# Saturation front of trimethylaluminium on fluorinated Al₂O₃

## Problem

Trimethylaluminium, dilute in a carrier gas, flows through a flat channel. The lower wall is a strip of fluorinated Al₂O₃ and the upper wall is inert.

| Quantity | Value |
|---|---|
| Strip length $L$ | 300 mm |
| Channel height $H$ | 5 mm |
| Gas velocity $u$ | 10 m/s |
| Gas temperature $T_g$ | 573 K |
| Inlet partial pressure $p_0$ | 0.1 Pa |
| Dose time $t_d$ | 1.5 s |
| Monomer mass $m$ | 72.09 amu |
| Reaction probability on an open site $s$ (assumed) | 0.02 |
| Reactive site density $N_s$ (assumed) | 5 nm⁻² |

Find:

1. the modified fraction $\theta$ along the strip after the dose;
2. the position, speed and width of the front;
3. the dose time that gives $\theta \ge$ 0.95 everywhere.

**Premises.** The gas consists of monomers in plug flow, with constant $u$ and no axial diffusion. Each site irreversibly consumes one molecule, and the products do not react. Gas storage is neglected. Here $\theta$ is the fraction of sites that have reacted, and $\theta=0$ at $t=0$.

## Solution

### Derive the profile

A gas of number density $n$ strikes the wall with flux $nc_w$, where $c_w=\sqrt{k_BT_g/(2\pi m)}$. Langmuir uptake and the gas balance give

$$N_s\frac{\partial\theta}{\partial t}=s\,c_w n(1-\theta),\qquad uH\frac{\partial n}{\partial x}=-N_s\frac{\partial\theta}{\partial t}.$$

With $n_0=p_0/(k_BT_g)$, define

$$y=\frac{n}{n_0},\quad T=\frac{t}{\tau},\quad \tau=\frac{N_s}{s\,c_w n_0},\quad Z=\frac{x}{\ell},\quad \ell=\frac{uH}{s\,c_w}.$$

Equivalently, $T$ is the inlet dose $p_0t$ divided by the Langmuir dose constant $p_0\tau$. The equations become

$$\partial_T\theta=y(1-\theta),\qquad \partial_Z y=-\partial_T\theta.$$

The second equation allows a potential $\Phi$ with $y=\partial_T\Phi$ and $1-\theta=\partial_Z\Phi$. The first then reads $\partial_T\partial_Z\Phi=-\partial_T\Phi\,\partial_Z\Phi$, so $\partial_T\partial_Z e^{\Phi}=0$. Setting $\Phi(0,0)=0$, the conditions $y(T,0)=1$ and $\theta(0,Z)=0$ give $\Phi(T,0)=T$ and $\Phi(0,Z)=Z$. Hence

$$e^{\Phi}=e^T+e^Z-1,\qquad \boxed{\theta=\frac{e^T-1}{e^T+e^Z-1}}.$$

### 1. Modified fraction

The wall-flux velocity is $c_w$ = 103 m/s. Therefore

- $\ell$ = (10 m/s)(5 mm)/(0.02 × 103 m/s) = 24.4 mm;
- $n_0$ = 1.26 × 10¹⁹ m⁻³ and $\tau$ = 0.193 s;
- $p_0\tau$ = 0.0193 Pa s;
- $T$ = (1.5 s)/(0.193 s) = 7.78.

| $x$ (mm) | $Z$ | $\theta$ |
|---|---|---|
| 100 | 4.10 | 0.975 |
| 200 | 8.20 | 0.395 |
| 300 | 12.3 | 0.0107 |

### 2. Front

Setting $\theta=1/2$ gives $Z_{1/2}=\ln(e^T-1)$ for $T>\ln2$. The half-modified point is at $x_{1/2}$ = 190 mm.

For $T\to\infty$ at fixed $\xi=Z-T$,

$$\theta\to\frac{1}{1+e^{\xi}}.$$

This fixed shape moves along $Z=T$ with speed

$$v=\frac{\ell}{\tau}=u\,\frac{n_0H}{N_s},$$

which is 126 mm/s. Its width from $\theta=9/10$ to $\theta=1/10$ is $\ell\ln81$ = 107 mm.

In this limit $\partial_t n=-v\,\partial_x n$, so the neglected storage term $H\partial_t n$ has magnitude $v/u$ = 0.0126 relative to the retained flow term.

### 3. Required dose

At fixed $T$, $\theta$ falls with $Z$, so the outlet end sets the dose. Solving the boxed formula for $T$ at $Z_L=L/\ell$ gives

$$t=\tau\ln\frac{1+\theta(e^{Z_L}-1)}{1-\theta}.$$

For $\theta$ = 0.95, the required time is (0.193 s)(15.3) = **2.94 s**. These results belong to the model with the assumed $s$ and $N_s$.

The profile of $\theta$ after the given dose of 1.5 s is compared with those after 0.5 s, 1.0 s and the required 2.94 s, all at $p_0$ = 0.1 Pa, $u$ = 10 m/s, $s$ = 0.02 and $N_s$ = 5 nm⁻². Over the three shorter doses the front advances along the strip in nearly equal steps. Only the longest dose keeps $\theta$ at or above 0.95 as far as the outlet.

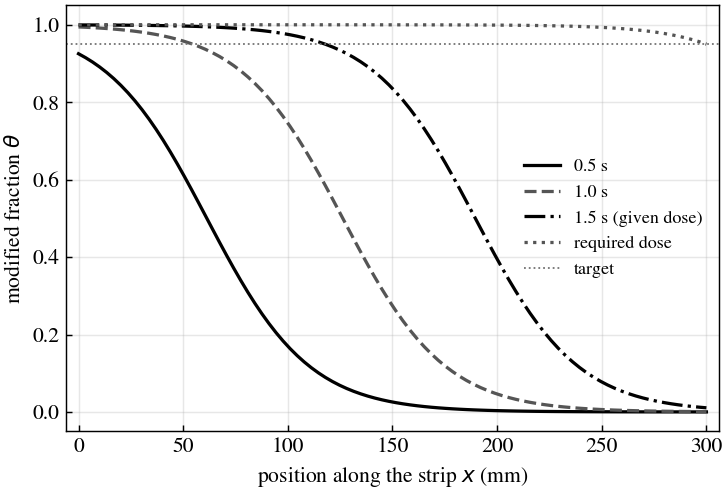

